# Margin notes on grain-boundary rupture of a seed film

**The annotated statement.** A metal film of mean thickness $h$ lies on a flat liner and consists of parallel strip grains of width $L$. At equilibrium its grain-boundary grooves reach the liner if

$$\frac{L}{h}\;\ge\;F(b)=\frac{4\sin^2 b}{b-\sin b\cos b},\qquad \sin b=\frac{\gamma_{gb}}{2\gamma_s},$$

and $F(b)\to 6/b$ for small $b$. Here $\gamma_s$ is the free energy per area of the film's upper surface and $\gamma_{gb}$ that of a grain boundary. At equality the groove root just touches the liner.

## Note 1, beside "at equilibrium"

Equilibrium is a minimum of free energy over a stated set of shapes. The premises that fix this set are:

1. The strips are long and identical, so the problem is two-dimensional. Energies are counted per unit length along a strip, and volumes become areas of the cross-section.
2. The grain boundaries are planes perpendicular to the liner, held at $x=\pm L/2$ and their periodic repeats. Grains neither grow nor shrink sideways.
3. The upper surface has a height $y(x)\ge 0$ above the liner, which is continuous, piecewise smooth and single-valued. Both ends of the period have the same height $y_e$, the height of the groove root.
4. Each grain keeps its metal: $\int_{-L/2}^{L/2}y\,dx=hL$.
5. $\gamma_s$ and $\gamma_{gb}$ are positive constants, independent of orientation, with $\gamma_{gb}<2\gamma_s$. Thus $0<b<\pi/2$. Elastic energy is left out of the model.
6. The metal covers the liner over the full width $L$. The energy of the film–liner interface is then the same for all admitted shapes and drops out of every comparison.

The energy to be minimised, per period, is

$$E[y]=\gamma_s\int_{-L/2}^{L/2}\sqrt{1+y'^2}\,dx+\gamma_{gb}\,y_e .$$

The boundary term appears once. A period has two edges, but each boundary is shared by two grains, so a period owns two halves of a boundary of height $y_e$.

"Rupture" means $y_e=0$: the boundary has lost its whole height, and adjacent grains meet only along a line on the liner.

## Note 2, beside "the surface of each grain is a circular arc"

The arc enters here as a candidate, and Note 4 proves that it wins. Take an arc that is convex upward and symmetric about $x=0$, and let its tangent make an angle $\beta$ with the liner at each edge, $0<\beta<\pi/2$. Half the chord is $L/2=R\sin\beta$, so the radius is

$$R=\frac{L}{2\sin\beta}.$$

With root height $y_\beta$, the profile is

$$Y_\beta(x)=y_\beta+\sqrt{R^2-x^2}-R\cos\beta .$$

Its slope is $Y_\beta'=-x/\sqrt{R^2-x^2}$, hence $\sqrt{1+Y_\beta'^2}=R/\sqrt{R^2-x^2}$, and the quotient of the two is

$$\frac{Y_\beta'}{\sqrt{1+Y_\beta'^2}}=-\frac{x}{R}.$$

This quotient is the sine of the local inclination. That it is linear in $x$ is the property of the arc on which the proof rests.

## Note 3, beside "by conservation of volume"

The metal above the level of the root fills a circular segment. Its area is that of a sector of opening angle $2\beta$, which is $R^2\beta$, less that of the triangle below the chord, which is $R^2\sin\beta\cos\beta$. Below the root level lies a rectangle of area $Ly_\beta$. The sum must equal $hL$:

$$Ly_\beta+R^2(\beta-\sin\beta\cos\beta)=hL .$$

Insert $R=L/(2\sin\beta)$ and divide by $L$:

$$y_\beta=h-L\,g(\beta),\qquad g(\beta)=\frac{\beta-\sin\beta\cos\beta}{4\sin^2\beta}.$$

Thus $g$ is the drop of the root below the original flat surface, in units of the grain width, and $F=1/g$.

The later steps need $g$ to increase with $\beta$. The derivative of $\beta-\sin\beta\cos\beta$ is $1-\cos2\beta=2\sin^2\beta$, so

$$g'(\beta)=\frac12-\frac{(\beta-\sin\beta\cos\beta)\cos\beta}{2\sin^3\beta}
=\frac{\sin^3\beta+\sin\beta\cos^2\beta-\beta\cos\beta}{2\sin^3\beta}
=\frac{\sin\beta-\beta\cos\beta}{2\sin^3\beta}.$$

Since $\tan\beta>\beta$ for $0<\beta<\pi/2$, the numerator is positive and $g'>0$. The function rises from $g\to0$ at $\beta\to0$ to $g=\pi/8$ at $\beta=\pi/2$. Each drop between these limits therefore belongs to one edge angle.

## Note 4, beside "the energy is least"

A stationary shape need not be a minimum, and a minimum among arcs need not be one among all profiles. One inequality settles both questions.

The function $f(p)=\sqrt{1+p^2}$ has $f''(p)=(1+p^2)^{-3/2}>0$. A strictly convex function lies above its tangents:

$$\sqrt{1+q^2}\;\ge\;\sqrt{1+p^2}+(q-p)\frac{p}{\sqrt{1+p^2}},$$

with equality only for $q=p$. Let $y$ be any admitted profile and write $y=Y_\beta+\eta$. Both profiles have area $hL$, so $\int\eta\,dx=0$. At both edges $\eta$ has the value $\eta_e=y_e-y_\beta$. Put $p=Y_\beta'$ and $q=y'$, integrate over the period, and use the linear quotient of Note 2:

$$\int\sqrt{1+y'^2}\,dx-\int\sqrt{1+Y_\beta'^2}\,dx\;\ge\;-\frac1R\int_{-L/2}^{L/2}x\,\eta'\,dx .$$

Integration by parts gives

$$-\frac1R\int x\,\eta'\,dx=-\frac1R\Big[x\,\eta\Big]_{-L/2}^{L/2}+\frac1R\int\eta\,dx=-\frac{L}{R}\,\eta_e=-2\sin\beta\;\eta_e .$$

Multiply by $\gamma_s$ and add the change $\gamma_{gb}\eta_e$ of the boundary energy:

$$\boxed{\,E[y]-E[Y_\beta]\;\ge\;\left(\gamma_{gb}-2\gamma_s\sin\beta\right)\left(y_e-y_\beta\right)\,}$$

Equality requires $y'=Y_\beta'$ throughout. Then $\eta$ is constant, and because its integral vanishes it is zero. So equality holds for $y=Y_\beta$ alone.

The derivation did not use $y_\beta\ge0$. The arc must satisfy that condition separately if it is to be an admitted shape.

## Note 5, beside "where $\sin b=\gamma_{gb}/(2\gamma_s)$"

This relation is often written as a balance of forces at the root. Here it follows from the boxed inequality, together with the condition under which it holds.

**Case A: $h>L\,g(b)$.** Choose $\beta=b$. The first bracket on the right vanishes, so $E[y]\ge E[Y_b]$ for every admitted $y$. The root height $y_b=h-L\,g(b)$ is positive and the arc lies nowhere below its root, so $Y_b$ is itself admitted. It is the unique minimum. The film is intact, and its edge angle obeys

$$2\gamma_s\sin b=\gamma_{gb}.$$

The factor 2 comes from the two surfaces that meet at one boundary.

**Case B: $h\le L\,g(b)$.** The arc with edge angle $b$ would have its root at or below the liner. Choose instead the angle $\beta_c$ for which the root lies on the liner:

$$g(\beta_c)=\frac hL,\qquad y_{\beta_c}=0 .$$

By Note 3 this angle exists, is unique and satisfies $\beta_c\le b$. Therefore $\gamma_{gb}-2\gamma_s\sin\beta_c\ge0$. The second bracket is $y_e-0\ge0$, because no profile passes below the liner. Both brackets are non-negative, so $E[y]\ge E[Y_{\beta_c}]$. The unique minimum is the arc whose root lies on the liner, and the film is ruptured.

The two cases exhaust all films. Rupture at equilibrium is thus equivalent to $h\le L\,g(b)$, or

$$\frac Lh\ge\frac1{g(b)}=\frac{4\sin^2b}{b-\sin b\cos b}=F(b).$$

For $L/h>F(b)$ the edge angle is $\beta_c<b$. The relation $2\gamma_s\sin\beta=\gamma_{gb}$ is then not satisfied at the root: the boundary still favours a deeper groove, and the liner blocks it.

## Note 6, beside "the flat film grooves"

The inequality compares end states. A separate calculation shows that a downhill path leads to them from the flat film. The length of the arc is $2R\beta=L\beta/\sin\beta$, so along the family of arcs with fixed area

$$E(\beta)=\gamma_sL\,\frac{\beta}{\sin\beta}+\gamma_{gb}\left[h-L\,g(\beta)\right].$$

The derivative of $\beta/\sin\beta$ is $(\sin\beta-\beta\cos\beta)/\sin^2\beta$, which by Note 3 equals $2\sin\beta\,g'(\beta)$. Hence

$$\frac{dE}{d\beta}=L\,g'(\beta)\left(2\gamma_s\sin\beta-\gamma_{gb}\right).$$

Since $g'>0$, the energy falls steadily from the flat film ($\beta\to0$) as long as $\beta<b$. In case A the path ends at $\beta=b$ with metal left under the root. In case B it ends at $\beta_c$ on the liner. Along this family no energy barrier protects a film that is too thin.

## Note 7, beside "for small $b$ the limit is $6/b$"

Both numerator and denominator vanish at $b=0$, and the denominator does so in third order. With $\sin b\cos b=\tfrac12\sin2b$,

$$b-\sin b\cos b=\frac{2b^3}{3}-\frac{2b^5}{15}+O(b^7),\qquad 4\sin^2b=4b^2-\frac{4b^4}{3}+O(b^6).$$

The quotient is

$$F(b)=\frac6b\left(1-\frac{b^2}{3}\right)\left(1+\frac{b^2}{5}\right)+O(b^3)=\frac6b-\frac{4b}{5}+O(b^3).$$

The sign of the error can be fixed for all $0<b<\pi/2$, not just for small angles. Define $D(b)=3(\sin b-b\cos b)-\sin^3b$. Then $D(0)=0$ and

$$D'(b)=3b\sin b-3\sin^2b\cos b=3\sin b\,(b-\sin b\cos b)>0 .$$

So $D>0$, which by the formula for $g'$ means $g'>1/6$. Integration from zero gives $g(b)>b/6$, and therefore

$$F(b)<\frac6b .$$

The short formula errs on the unsafe side: a film with $F(b)\le L/h<6/b$ passes the short test, yet its equilibrium state is ruptured. Replacing $b$ by $\sin b$ as well gives $12\gamma_s/\gamma_{gb}$. Since $\sin b<b$, this estimate is larger still.

At the other end of the range, $F$ decreases towards $8/\pi$ as $b\to\pi/2$. Under the premises of Note 1, a film with $L/h\le 8/\pi$ is intact for every admitted pair of energies.

## Note 8, beside "groove depth"

Two lengths can bear this name. The drop of the root below the original surface is $L\,g(b)$. The height of the crest above the root is

$$R(1-\cos b)=\frac L2\,\frac{1-\cos b}{\sin b}=\frac L2\tan\frac b2 .$$

For small $b$ they tend to $Lb/6$ and $Lb/4$. The second is larger because metal taken from the grooves raises the crest. Rupture is decided by the first.

Setting the crest-to-root height equal to $h$ would give $L/h=2\cot(b/2)$, or $4/b$ for small $b$. At that ratio the root still stands at $h-Lb/6=h/3$ to leading order. At the true threshold $L/h=6/b$ the crest stands at $3h/2$ to the same order.

## Note 9, beside the numbers

Consider a Cu seed film of thickness $h=$ 20 nm with grains of width $L=$ 200 nm after annealing, modelled as strips. The energies are assumed parameters: $\gamma_s=$ 1.6 J/m² and $\gamma_{gb}=$ 0.6 J/m². The results below are therefore those of the model, not measured properties of copper.

The edge angle follows from $\sin b=\gamma_{gb}/(2\gamma_s)=$ 0.1875, so $b=$ 0.1886 rad, or 10.8°. The threshold and the actual ratio are

$$F(b)=31.66,\qquad \frac Lh=10.$$

The ratio lies below the threshold, so case A applies and the model film is intact at equilibrium. The small-angle formula gives $6/b=$ 31.81, slightly above $F(b)$, as Note 7 requires.

| Quantity | Formula | Value |
|---|---|---|
| Root height above the liner | $h-L/F(b)$ | 13.7 nm |
| Crest height above the liner | $h-L/F(b)+\tfrac L2\tan\tfrac b2$ | 23.1 nm |
| Grain width at rupture, for this $h$ | $h\,F(b)$ | 633 nm |
| Film thickness at rupture, for this $L$ | $L/F(b)$ | 6.32 nm |

The condition can also be read as a bound on the energies. For the given $h$ and $L$, the equation $g(\beta_c)=h/L$ has the root $\beta_c=$ 0.574 rad. Rupture would require $\gamma_{gb}/\gamma_s\ge2\sin\beta_c=$ 1.09, whereas the assumed energies have the ratio 0.375. With these energies, the model film of thickness 20 nm keeps a continuous metal path across its grain boundaries until the grain width reaches 633 nm.

The ratio $L/h$ at which rupture sets in is plotted against $\gamma_{gb}/\gamma_s$, once from $F(b)$ and once from $6/b$, with straight lines at the model film's values $L/h=$ 10 and $\gamma_{gb}/\gamma_s=$ 0.375. The two lines cross below the curve of $F(b)$, on the intact side, and the horizontal one meets that curve only at $\gamma_{gb}/\gamma_s=$ 1.09. The small-angle formula is nearly indistinguishable from $F(b)$ at small energy ratios and lies visibly above it at large ones.

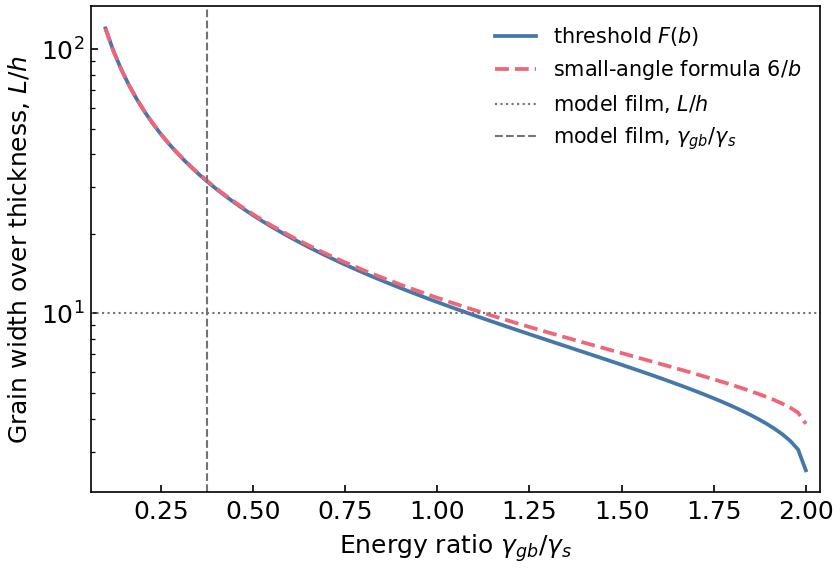

